\section*{Question}

\textbf{At what line width does peeling take over from elastic pattern collapse?}

I am modelling the drying of a metal-oxide resist on spin-on carbon after the rinse. Take two neighbouring lines of width $w$, separated by a space of the same width, with liquid left between them and none outside. The meniscus can bend the lines until they snap together, or it can tear them off the underlayer, and I assume that the foot lets go at a fixed tensile stress $\sigma_a$.

Which failure limits the aspect ratio as $w$ shrinks, at what width does one give way to the other, and how does the limit scale on either side? I would like to see every step from the beam equation onward, and one numerical case.

\section*{Answer}

Under the premises listed below, the limiting failure changes at the width
\begin{equation*}
w^*=\frac{6E\gamma\cos\theta}{(1-\nu^2)\,\sigma_a^2},
\end{equation*}
where $E$ and $\nu$ are Young's modulus and Poisson's ratio of the resist, $\gamma$ is the surface tension of the liquid and $\theta$ its receding contact angle. Wider lines are limited by elastic pull-in, at an aspect ratio proportional to $w^{1/4}$. Narrower lines are limited by peeling, and the exponent rises continuously from $1/4$ at $w^*$ towards $1/2$ for $w\ll w^*$. Pressure and deflection depend on each other, so we solve for them together and then evaluate the foot stress in the deflected state.

\subsection*{Premises and conventions}

\begin{enumerate}
\item \textbf{Geometry.} Two identical parallel lines of rectangular section have width $w$, height $H$ and aspect ratio $A=H/w$. The space between them is $s$; we set $s=w$ in Step 5. The lines are long and deform in plane strain, and forces and moments are taken per unit length of line. The height $z$ runs from $0$ at the foot to $H$ at the top.

\item \textbf{Elasticity.} The resist is homogeneous, isotropic, linearly elastic and free of stress before drying. Each line is a slender Euler--Bernoulli cantilever with small slopes. The underlayer is rigid and clamps the foot until the foot fails. The two lines deflect as mirror images.

\item \textbf{Liquid.} Liquid fills the space between the lines, and the outer faces are in gas at ambient pressure. Drying is slow enough for the liquid to be at rest, and gravity is left out. The contact angle is measured through the liquid, with $0\le\theta<\pi/2$.

\item \textbf{Load.} The load is the Laplace pressure. The direct pull of the surface tension at the contact line is left out, and the walls count as vertical when the shape of the meniscus is found. The narrowing of the space is kept.

\item \textbf{Adhesion.} A line peels when the largest tensile normal stress at its foot, as given by beam theory, reaches $\sigma_a$. The quantities $\sigma_a$, $E$, $\nu$, $\gamma$ and $\theta$ are independent of $w$.
\end{enumerate}

The limiting aspect ratio is the value of $A$ at which a failure is first met when $H$ is raised at fixed $w$ and $s$. We abbreviate
\begin{equation}
E'=\frac{E}{1-\nu^2},\qquad \Gamma=\gamma\cos\theta .
\end{equation}

\subsection*{Step 1. The capillary pressure}

A liquid at rest without gravity has uniform pressure, so the meniscus has uniform curvature and its cross-section is a circular arc. An arc that spans an opening $g$ and meets both vertical walls at an angle $\varphi$ has radius $g/(2\cos\varphi)$. By the Young--Laplace law the pressure in the liquid lies below ambient by $\gamma$ divided by this radius, that is, by $2\gamma\cos\varphi/g$.

When the falling liquid level reaches the tops of the lines, the meniscus is flat and $\varphi=\pi/2$. It stays pinned at the top edges while further drying lowers $\varphi$ to $\theta$, and then it slides down the walls. We analyse the moment at which the meniscus is still at the top and $\varphi=\theta$; Step 4 shows that this is the most severe stage. If each top has moved inward by $\delta$, the opening is $s-2\delta$ and the pressure deficit is
\begin{equation}
P=\frac{2\Gamma}{s-2\delta}.
\label{eq:laplace}
\end{equation}
The outer face of each line is at ambient pressure, so $P$ acts as a uniform load over the whole height, directed towards the liquid.

\subsection*{Step 2. Deflection and foot stress at a given pressure}

Let $v(z)$ be the deflection towards the liquid, and let $\xi$ be the distance from the mid-plane of the line, also positive towards the liquid. Plane sections remain plane, so the vertical strain is $\varepsilon_{zz}=-\xi v''$. Beam theory sets the normal stress across the width to zero. Plane strain along the line direction $y$ then requires $\sigma_{yy}=\nu\sigma_{zz}$, and Hooke's law gives $\varepsilon_{zz}=(\sigma_{zz}-\nu\sigma_{yy})/E=\sigma_{zz}/E'$. Hence
\begin{equation}
\sigma_{zz}=-E'\xi\,v''.
\label{eq:stress}
\end{equation}
The bending moment carried by a section is
\begin{equation}
M=-\int_{-w/2}^{w/2}\xi\,\sigma_{zz}\,d\xi=Dv'',\qquad D=\frac{E'w^3}{12}.
\end{equation}
It balances the moment of the load above that section:
\begin{equation}
M(z)=\int_z^H P\,(z'-z)\,dz'=\frac{P}{2}(H-z)^2 .
\label{eq:moment}
\end{equation}
Integrating $v''=M/D$ twice with the clamp conditions $v(0)=v'(0)=0$ gives
\begin{equation}
v(z)=\frac{Pz^2}{24D}\left(6H^2-4Hz+z^2\right),
\label{eq:shape}
\end{equation}
so the top moves by
\begin{equation}
\delta=v(H)=\frac{PH^4}{8D}=\frac{3PH^4}{2E'w^3}.
\label{eq:tip}
\end{equation}

At $z=0$ the stress \eqref{eq:stress} is the normal traction on the interface with the underlayer. It is linear in $\xi$, compressive on the wet side and tensile on the dry side. Its largest tensile value, at the outer edge $\xi=-w/2$, is
\begin{equation}
\sigma=\frac{E'w}{2}\,\frac{M(0)}{D}=\frac{6M(0)}{w^2}=3PA^2 .
\label{eq:foot}
\end{equation}
The modulus has cancelled, so stiffness affects the foot stress through $P$ alone.

\subsection*{Step 3. Pull-in of the pair}

Define the fractional closure of the space, $u=2\delta/s$. Equation \eqref{eq:laplace} gives the pressure that the meniscus supplies at closure $u$, and \eqref{eq:tip} gives the pressure needed to hold the lines at that closure:
\begin{equation}
P_{\rm cap}=\frac{2\Gamma}{s(1-u)},\qquad
P_{\rm el}=\frac{E'w^3s}{3H^4}\,u .
\label{eq:two}
\end{equation}
Equilibrium means $P_{\rm cap}=P_{\rm el}$, or
\begin{equation}
4u(1-u)=\Lambda,\qquad
\Lambda=\frac{24\,\Gamma H^4}{E'w^3s^2}=\frac{24\,\Gamma wA^4}{E's^2}.
\label{eq:balance}
\end{equation}
For $\Lambda<1$ there are two roots,
\begin{equation}
u_\pm=\tfrac12\left(1\pm\sqrt{1-\Lambda}\right).
\label{eq:roots}
\end{equation}
To decide between them, increase the closure by $du$ at fixed contact angle. By \eqref{eq:two}, $P_{\rm el}$ rises by the fraction $du/u$ and $P_{\rm cap}$ by the fraction $du/(1-u)$. The lines spring back if the first fraction is the larger, which means $u<1/2$. The stable state is therefore $u_-$, the root that starts from zero at zero load and grows with $\Lambda$.

The two roots merge at $\Lambda=1$, $u=1/2$. For $\Lambda>1$ the ratio $P_{\rm cap}/P_{\rm el}=\Lambda/[4u(1-u)]$ exceeds one at every closure, because $4u(1-u)\le1$. No equilibrium with $\varphi=\theta$ is left, and the lines are drawn into contact. This is pull-in, and $\Lambda=1$ sets the elastic limit
\begin{equation}
A_{\rm el}=\left(\frac{E's^2}{24\,\Gamma w}\right)^{1/4}.
\label{eq:Ael}
\end{equation}
At this limit the opening has shrunk to $s/2$, so the pressure is $4\Gamma/s$, twice its value for undeflected lines.

\subsection*{Step 4. The foot stress in equilibrium, and the crossover}

Putting $P_{\rm cap}$ into \eqref{eq:foot} gives
\begin{equation}
\sigma=\frac{6\,\Gamma A^2}{s(1-u)}.
\label{eq:sigA}
\end{equation}
Equation \eqref{eq:balance} can be written as $A^4/s^2=E'u(1-u)/(6\Gamma w)$. Squaring \eqref{eq:sigA} and substituting this removes both the height and the space:
\begin{equation}
\sigma^2=\frac{6E'\Gamma}{w}\,\frac{u}{1-u}.
\label{eq:sigu}
\end{equation}
The right side increases with $u$.

We can now confirm the choice of stage made in Step 1. While the meniscus is pinned, \eqref{eq:balance} holds with $\gamma\cos\varphi$ in place of $\Gamma$. As $\varphi$ falls, $\Lambda$ and $u_-$ grow, and so do $P$ and $\sigma$, which are proportional to $u$ at fixed height. Once the meniscus has slid down to a height $h<H$, the part of the line above it carries no load and no moment. The part below obeys the same equations with $h$ in place of $H$ and with $u$ read at height $h$. Then $\Lambda\propto h^4$ falls, and with it $u_-$ and, by \eqref{eq:sigu}, the foot stress. Both $\Lambda$ and $\sigma$ thus peak at $\varphi=\theta$, $h=H$.

Now raise $H$ at fixed $w$ and $s$. The closure climbs from $0$ to $1/2$, and the foot stress climbs from zero to its value at pull-in,
\begin{equation}
\sigma_{\rm pi}=\sqrt{\frac{6E'\Gamma}{w}} .
\label{eq:sigpi}
\end{equation}
If $\sigma_{\rm pi}<\sigma_a$, the foot holds along the whole stable branch and pull-in sets the limit. If $\sigma_{\rm pi}>\sigma_a$, the foot reaches $\sigma_a$ while the pair is still stable, and peeling sets the limit. Since $\sigma_{\rm pi}$ grows as $w$ shrinks, the second case is that of narrow lines. The boundary $\sigma_{\rm pi}=\sigma_a$ lies at
\begin{equation}
\boxed{\,w^*=\frac{6E'\Gamma}{\sigma_a^2}=\frac{6E\gamma\cos\theta}{(1-\nu^2)\,\sigma_a^2}\,}
\label{eq:wstar}
\end{equation}
The space $s$ does not appear, so this width holds for equal lines and spaces and for any other spacing that meets the premises.

\subsection*{Step 5. The limiting aspect ratio for equal lines and spaces}

Set $s=w$ and introduce the reduced width $x=w/w^*$. With $\sigma=\sigma_a$, equation \eqref{eq:sigu} reads $u/(1-u)=x$, so the foot lets go at the closure
\begin{equation}
u_a=\frac{x}{1+x}.
\label{eq:ua}
\end{equation}
This lies on the stable branch, $u_a<1/2$, when $x<1$, in agreement with Step 4. Inserting $1-u_a=1/(1+x)$ into \eqref{eq:sigA} and solving for $A$ gives the adhesion limit
\begin{equation}
A_{\rm ad}=\left[\frac{\sigma_a w}{6\,\Gamma\,(1+x)}\right]^{1/2},\qquad x\le1 .
\label{eq:Aad}
\end{equation}

Substitute $w=6E'\Gamma x/\sigma_a^2$ into both limits. Equation \eqref{eq:Ael} becomes $A_{\rm el}^4=E'^2x/(4\sigma_a^2)$, and \eqref{eq:Aad} becomes $A_{\rm ad}^2=(E'/\sigma_a)\,x/(1+x)$. At $x=1$ both give the same aspect ratio,
\begin{equation}
A^*=\sqrt{\frac{E'}{2\sigma_a}},
\label{eq:Astar}
\end{equation}
which contains no property of the liquid. The complete limit is
\begin{equation}
A_{\max}=
\begin{cases}
A_{\rm ad}=A^*\sqrt{\dfrac{2x}{1+x}}, & x\le1\quad\text{(peeling)},\\
A_{\rm el}=A^*\,x^{1/4}, & x\ge1\quad\text{(pull-in)}.
\end{cases}
\label{eq:master}
\end{equation}
The order of the two failures can be checked directly from
\begin{equation}
1-\frac{A_{\rm ad}^2}{A_{\rm el}^2}=1-\frac{2\sqrt{x}}{1+x}=\frac{(1-\sqrt{x})^2}{1+x},
\end{equation}
which is positive for $x<1$: below $w^*$ the adhesion limit is the lower one. For $x>1$ the expression for $A_{\rm ad}$ belongs to the unstable root $u_+$ and sets no limit.

The aspect ratio $A^*$ also decides which failure begins first in a line that is built above the limit. For $s=w$, putting $P_{\rm el}$ into \eqref{eq:foot} gives $\sigma=E'u/A^2$ throughout the pinned stage, so the stress reaches $\sigma_a$ at $u=\tfrac12(A/A^*)^2$. A failing line with $A<A^*$ therefore peels before its closure reaches $1/2$, while one with $A>A^*$ is still attached when pull-in begins.

\subsection*{Step 6. The exponents}

Logarithmic differentiation of \eqref{eq:master} gives the local exponent
\begin{equation}
n=\frac{d\ln A_{\max}}{d\ln w}=
\begin{cases}
\dfrac{1}{2(1+x)}, & x\le1,\\
\dfrac14, & x\ge1 .
\end{cases}
\label{eq:n}
\end{equation}
The two branches meet at $w^*$ with the same slope, so the limit has no kink there. For $x\ll1$ the closure \eqref{eq:ua} tends to zero, the lines peel almost undeflected, and
\begin{equation}
A_{\max}\simeq A^*\sqrt{2x}=\sqrt{\frac{\sigma_a w}{6\gamma\cos\theta}} .
\label{eq:asym}
\end{equation}
The limiting aspect ratio then falls as $w^{1/2}$ instead of $w^{1/4}$, and the limiting height $H_{\max}=wA_{\max}$ as $w^{3/2}$ instead of $w^{5/4}$.

Extended as straight lines on a log--log plot, the two power laws intersect where $\sqrt{2x}=x^{1/4}$, at $x=1/4$. That point lies inside the peeling range. It is displaced from $w^*$ by a factor of four because \eqref{eq:asym} uses the pressure of the undeflected space, whereas the pressure at pull-in is twice as large and the stress enters \eqref{eq:wstar} squared.

Since $x\propto w\sigma_a^2/(E'\Gamma)$, equation \eqref{eq:Aad} also gives the response of the peeling limit to the other parameters:
\begin{equation}
\begin{aligned}
\frac{\partial\ln A_{\rm ad}}{\partial\ln\sigma_a}&=\frac{1-x}{2(1+x)},\\
\frac{\partial\ln A_{\rm ad}}{\partial\ln E'}&=\frac{x}{2(1+x)},\\
\frac{\partial\ln A_{\rm ad}}{\partial\ln\Gamma}&=-\frac{1}{2(1+x)} .
\end{aligned}
\end{equation}
At $x=1$ these are $0$, $1/4$ and $-1/4$, the exponents of the elastic limit \eqref{eq:Ael}. As $x\to0$ they tend to $1/2$, $0$ and $-1/2$. For $x<1/2$ the first exceeds the second, so a small fractional gain in adhesion raises the limit more than the same fractional gain in stiffness.

\subsection*{Step 7. What the premises require}

Slenderness at the crossover means $A^*\gg1$, which by \eqref{eq:Astar} requires $\sigma_a\ll E'$. The same inequality keeps the largest bending strain, at most $\sigma_a/E'$, small. On the peeling branch, slenderness requires in addition $w\gg6\Gamma/\sigma_a$. The square-root law \eqref{eq:asym} thus applies in the window
\begin{equation}
\frac{6\,\Gamma}{\sigma_a}\ll w\ll w^*,
\end{equation}
whose ends stand in the ratio $E'/\sigma_a$.

From \eqref{eq:shape}, the slope is largest at the top, where for $s=w$
\begin{equation}
v'(H)=\frac{PH^3}{6D}=\frac{4}{3}\,\frac{\delta}{H}=\frac{2}{3}\,\frac{u}{A}.
\label{eq:slope}
\end{equation}
With $u\le1/2$ this is at most one third of $1/A$. Tilting the walls by this angle changes the factor $\cos\theta$ in the pressure by a fraction of magnitude $v'(H)\tan\theta$, to first order in the tilt. The omitted pull at the contact line has the horizontal component $\gamma\sin\theta$, and its moment about the foot, relative to that of the pressure, is
\begin{equation}
\frac{\gamma H\sin\theta}{PH^2/2}=\frac{(1-u)\tan\theta}{A}.
\label{eq:line}
\end{equation}
Premise 4 therefore requires $\tan\theta\ll A$.

\subsection*{Numerical illustration: a metal-oxide resist on spin-on carbon}

Take a model resist on a spin-on carbon layer that is treated as rigid. All five parameters are assumed, so the results belong to the model: $E=10$~GPa and $\nu=0.25$ for the resist, $\sigma_a=200$~MPa for its interface with the carbon, and $\gamma=0.03$~N/m and $\theta=20^\circ$ for the rinse liquid. Then $E'=10.7$~GPa and $\Gamma=0.0282$~N/m, and \eqref{eq:wstar} and \eqref{eq:Astar} give
\begin{equation}
w^*=45.1\ \text{nm},\qquad A^*=5.16.
\end{equation}
For equal lines and spaces, \eqref{eq:master} and \eqref{eq:n} give the following limits.

\begin{center}
\begin{tabular}{ccccccl}
\hline
$w$ (nm) & $x$ & $A_{\rm el}$ & $A_{\rm ad}$ & $H_{\max}$ (nm) & $n$ & limit set by\\
\hline
90 & 2.00 & 6.14 & -- & 552 & $1/4$ & pull-in\\
60 & 1.33 & 5.55 & -- & 333 & $1/4$ & pull-in\\
45.1 & 1 & 5.16 & 5.16 & 233 & $1/4$ & both\\
30 & 0.665 & 4.66 & 4.62 & 138 & 0.300 & peeling\\
20 & 0.443 & 4.21 & 4.05 & 81.0 & 0.346 & peeling\\
10 & 0.222 & 3.54 & 3.11 & 31.1 & 0.409 & peeling\\
\hline
\end{tabular}
\end{center}

At the peeling limit of the narrowest line the closure is $u_a=0.181$, the top slope \eqref{eq:slope} is 0.039, and the moment ratio \eqref{eq:line} is 0.096.

Give this line, of width 10~nm, a height of 33~nm, which lies between its two limits. Equation \eqref{eq:balance} gives $\Lambda=0.752$, below one, so a pair with unbreakable feet would be stable at the closure $u_-=0.251$. Undeflected lines would carry a foot stress of 184~MPa, less than $\sigma_a$. The narrowing of the space raises the stress \eqref{eq:sigA} to 246~MPa, more than $\sigma_a$, so the line peels although it is stable against pull-in.

By \eqref{eq:Aad}, doubling $E$ raises the limiting height at this width by 4.9\%, and an infinitely stiff resist raises it by 11\%. Doubling $\sigma_a$ instead raises it by 14\%, more than either, and moves the crossover down to 11.3~nm, which still lies above the line width.

The plot below shows the limit $A_{\max}$ against $w$ for equal lines and spaces, with the original values $E'=10.7$~GPa, $\sigma_a=200$~MPa and $\Gamma=0.0282$~N/m. Above $w^*=45.1$~nm it coincides with the pull-in limit $A_{\rm el}\propto w^{1/4}$; below $w^*$ peeling takes over, and the limit leaves that line without a kink and bends towards the square-root law $A^*\sqrt{2x}$ of undeflected lines. The two straight lines cross at $w^*/4=11.3$~nm, where the true limit lies below both.

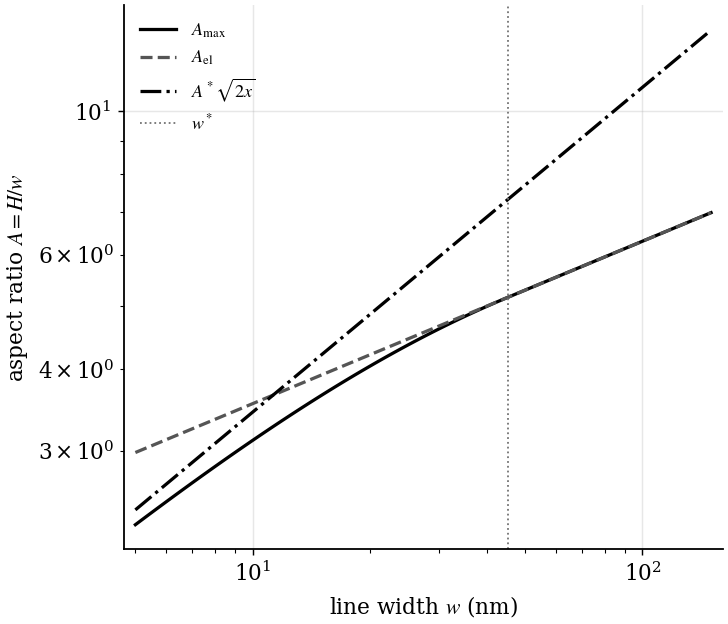

